# Nonlinear reflectivity and rollover of a semiconductor saturable absorber mirror

## Premises and conventions

An antiresonant InGaAs quantum well lies in front of an AlAs/GaAs mirror. A pulse of intensity $I(t)$ and fluence $F=\int I\,dt$ arrives from outside, and both quantities are uniform over the illuminated area. The reflectivity $R(F)$ is the reflected fluence divided by $F$. The derivation rests on five premises.

1. **Fixed field pattern.** The standing-wave pattern in the structure is the same throughout the pulse and across its spectrum. All intensities and fluences can therefore be referred to the incident side.
2. **Separate losses.** The well removes the fraction $1-e^{-q(t)}$ of the incident power, where $q\ge 0$ is its absorbance for one reflection. Of the remaining power, the constant fraction $R_{\rm ns}$ is reflected. The nonsaturable loss $1-R_{\rm ns}$ does not bleach the well.
3. **Linear bleaching.** The absorbance falls in proportion to the energy that the well absorbs. The saturation fluence $F_{\rm sat}$ is the absorbed energy per area divided by the resulting decrease of $q$.
4. **Slow absorber.** The well does not recover during a pulse and recovers fully before the next one, so each pulse meets the same initial absorbance $q_0$.
5. **Induced absorption.** Two-photon absorption removes a further fraction $BI(t)$ of the power, with a constant $B$ that contains the field pattern and the layer thicknesses. This fraction is small compared with one. The carriers it creates change neither $q$ nor the other losses.

The low-fluence reflectivity is $R_{\rm lin}=R_{\rm ns}e^{-q_0}$. The modulation depth and its relative form are

$$
\Delta R=R_{\rm ns}-R_{\rm lin},\qquad
\delta=\frac{\Delta R}{R_{\rm ns}}=1-e^{-q_0}.
$$

## Bleaching during the pulse

First let $B=0$. Premises 2 to 4 give

$$
\frac{dq}{dt}=-\frac{I(t)}{F_{\rm sat}}\left(1-e^{-q}\right).
$$

Let $s(t)=F_{\rm sat}^{-1}\int_{-\infty}^{t}I\,dt'$ be the scaled fluence that has already arrived. It runs from 0 to $S=F/F_{\rm sat}$. Since $ds=I\,dt/F_{\rm sat}$, time drops out:

$$
\frac{dq}{ds}=-(1-e^{-q})
\quad\Longrightarrow\quad
\frac{e^{q}\,dq}{e^{q}-1}=-ds .
$$

The left side is the differential of $\ln(e^q-1)$. Integration from $q_0$ at $s=0$ yields

$$
e^{q(s)}=1+(e^{q_0}-1)e^{-s}.
$$

## Reflectivity averaged over the pulse

The reflected fluence is $\int R_{\rm ns}e^{-q}I\,dt$. Replacing $I\,dt$ by $F_{\rm sat}\,ds$ and dividing by $F=F_{\rm sat}S$ gives

$$
R_{\rm sat}(S)=\frac{R_{\rm ns}}{S}\int_0^S e^{-q(s)}ds
=\frac{R_{\rm ns}}{S}\int_0^S\frac{e^s\,ds}{e^s+e^{q_0}-1}.
$$

The numerator of the last integrand is the derivative of its denominator. The integral is therefore

$$
\ln\frac{e^S+e^{q_0}-1}{e^{q_0}}
=\ln\left[1+e^{-q_0}(e^S-1)\right].
$$

With $e^{-q_0}=R_{\rm lin}/R_{\rm ns}$ this becomes

$$
R_{\rm sat}(S)=R_{\rm ns}\,
\frac{\ln\left[1+(R_{\rm lin}/R_{\rm ns})(e^S-1)\right]}{S}.
$$

The pulse shape has dropped out, because the absorber responds to the accumulated fluence. For $S\to0$ the logarithm tends to $(R_{\rm lin}/R_{\rm ns})S$, so $R_{\rm sat}\to R_{\rm lin}$. For $S\to\infty$ it grows as $S$, so $R_{\rm sat}\to R_{\rm ns}$.

## Induced absorption

To first order in $BI$, and without its product with the saturable loss, two-photon absorption lowers the relative reflectivity by

$$
\frac{1}{F}\int BI^2\,dt\equiv\frac{F}{F_2}.
$$

This defines the induced-absorption fluence $F_2$. For a fixed pulse shape and duration, $I$ is proportional to $F$, so $F_2$ does not depend on $F$.

Take $I=I_{\rm p}\,\mathrm{sech}^2(t/\tau)$. The integrals $\int\mathrm{sech}^2x\,dx=2$ and $\int\mathrm{sech}^4x\,dx=4/3$ over the real line give

$$
F=2I_{\rm p}\tau,\qquad
\int I^2dt=\frac43I_{\rm p}^2\tau=\frac{F^2}{3\tau},
\qquad F_2=\frac{3\tau}{B}.
$$

The intensity is half its peak value where $\cosh(t/\tau)=\sqrt2$, that is, at $|t|=\tau\ln(1+\sqrt2)$. The full width at half maximum is thus $\tau_{\rm p}=2\tau\ln(1+\sqrt2)$, and

$$
F_2=\frac{3\,\tau_{\rm p}}{2B\ln(1+\sqrt2)}.
$$

The factor $e^{-F/F_2}$ has the required first-order term $-F/F_2$. Adopting it as the model's continuation to higher order gives

$$
\boxed{R(F)=R_{\rm ns}\,
\frac{\ln\left[1+(R_{\rm lin}/R_{\rm ns})(e^S-1)\right]}{S}\,
e^{-F/F_2},\qquad S=\frac{F}{F_{\rm sat}} }
$$

## Small modulation depth

Insert $R_{\rm lin}/R_{\rm ns}=1-\delta$ and take $e^S$ out of the logarithm:

$$
\frac{R_{\rm sat}}{R_{\rm ns}}
=1+\frac{1}{S}\ln\left[1-\delta(1-e^{-S})\right].
$$

For $\delta\ll1$ the first-order expansion of the logarithm gives

$$
R_{\rm sat}\simeq R_{\rm ns}-\Delta R\,\frac{1-e^{-S}}{S}.
$$

The last term is the remaining saturable loss. It equals $\Delta R$ at $S\to0$ and approaches $\Delta R/S$ for $S\gg1$.

## Position of the maximum

The maxima of $R$ and $\ln R$ coincide. With $\rho=F_2/F_{\rm sat}$ and to first order in $\delta$,

$$
\ln\frac{R}{R_{\rm ns}}\simeq
-\delta\,\frac{1-e^{-S}}{S}-\frac{S}{\rho}.
$$

Differentiation with respect to $S$ gives

$$
\frac{d\ln R}{dS}\simeq\delta\,h(S)-\frac1\rho,\qquad
h(S)=\frac{1-(1+S)e^{-S}}{S^2}=\int_0^1u\,e^{-Su}\,du .
$$

The integral form follows by integration by parts. Its integrand decreases with $S$ for every $u$ between 0 and 1, so $h$ falls monotonically from $1/2$ at $S=0$ to zero at $S\to\infty$. Two cases follow.

- If $\delta\rho\le2$, the slope is negative for all $S>0$. The reflectivity then falls from the start.
- If $\delta\rho>2$, the slope changes sign once, from positive to negative. There is then one maximum, at some $S_{\rm m}>0$.

The condition for a maximum at nonzero fluence is therefore $F_2>2F_{\rm sat}/\delta$. Its position obeys

$$
S_{\rm m}^2=\delta\rho\left[1-(1+S_{\rm m})e^{-S_{\rm m}}\right].
$$

The bracket is smaller than one, so $S_{\rm m}<\sqrt{\delta\rho}$. As $\delta\rho$ grows, $h(S_{\rm m})=1/(\delta\rho)$ tends to zero. Hence $S_{\rm m}$ grows without bound and the bracket tends to one. For $\delta\rho\gg1$ the maximum lies at

$$
\boxed{F_0\simeq\sqrt{\delta F_{\rm sat}F_2}
=\sqrt{\frac{\Delta R\,F_{\rm sat}F_2}{R_{\rm ns}}} }
$$

For $R_{\rm ns}\simeq1$ this reduces to $F_0\simeq\sqrt{\Delta R\,F_{\rm sat}F_2}$.

At $F_0$ the relative saturable loss $\delta F_{\rm sat}/F_0$ and the relative induced loss $F_0/F_2$ both equal $\sqrt{\delta F_{\rm sat}/F_2}$. The peak reflectivity is therefore

$$
R_{\rm max}\simeq R_{\rm ns}
\left(1-2\sqrt{\frac{\delta F_{\rm sat}}{F_2}}\right).
$$

The induced loss at the maximum is consistent with the first-order treatment. Since $S_{\rm m}<\sqrt{\delta\rho}$ and $1/\rho<\delta/2$, it satisfies $S_{\rm m}/\rho<\sqrt{\delta/\rho}<\delta/\sqrt2$, which is small whenever $\delta$ is.

## Numerical illustration

At a vacuum wavelength of 1030 nm the photon energy is 1.20 eV. The compiled band gaps at 300 K are 1.42 eV for GaAs and 2.16 eV for AlAs (both listed by Wing 2021). One photon supplies less than either gap, and the saturable absorption is assigned to the InGaAs well, whose transition energy is assumed to lie below the photon energy. Two photons supply 2.41 eV, more than the GaAs gap, so two-photon absorption in GaAs is energetically allowed.

The model mirror has these assumed parameters:

| Assumed parameter | Value |
|---|---|
| $R_{\rm lin}$ | 0.985 |
| $R_{\rm ns}$ | 0.997 |
| $F_{\rm sat}$ | 0.6 J/m² |
| $B$ | 2 × 10⁻¹⁶ m²/W |
| $\tau_{\rm p}$, sech² pulse | 200 fs |

They give $\Delta R=$ 0.012, $\delta=$ 0.0120 and $F_2=$ 1700 J/m². The product $\delta\rho$ is 34.1, which exceeds 2, so the reflectivity has a maximum at nonzero fluence.

The closed formulas place it at $F_0=$ 3.51 J/m², where $S=$ 5.84, with $R_{\rm max}=$ 0.9929. Numerical maximisation of the full expression for $R(F)$ gives 3.48 J/m² and a reflectivity of 0.9929. The two positions differ by 0.64 per cent.

The full expression also shows the rollover. At $F_0/10$ the reflectivity is 0.9877, and at $10F_0$ it is 0.9765. The latter value lies below $R_{\rm lin}$: at ten times the optimum fluence, induced absorption has more than cancelled the gain from bleaching in this model mirror.

Reflectivity $R$ is plotted against the incident fluence $F$, with and without induced absorption, for fixed $R_{\rm lin}=$ 0.985, $R_{\rm ns}=$ 0.997 and $F_{\rm sat}=$ 0.6 J/m²; the full expression has $F_2=$ 1700 J/m². The two curves nearly coincide at low fluence. With bleaching alone the reflectivity keeps rising towards $R_{\rm ns}$, whereas the full expression turns over close to the marked $F_0$ and then falls below $R_{\rm lin}$.

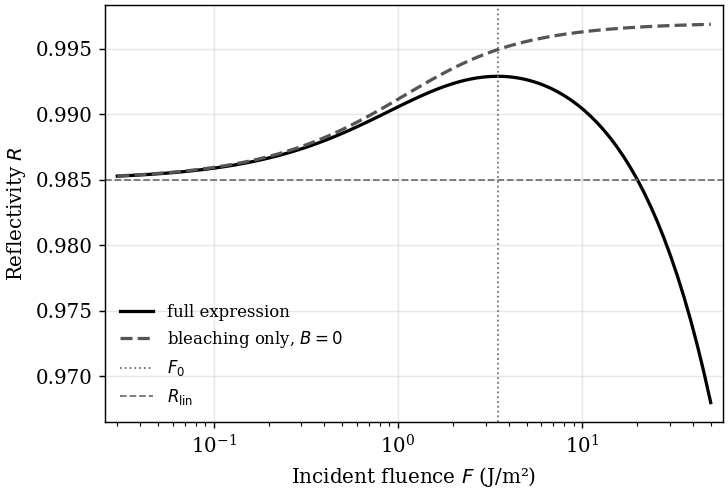

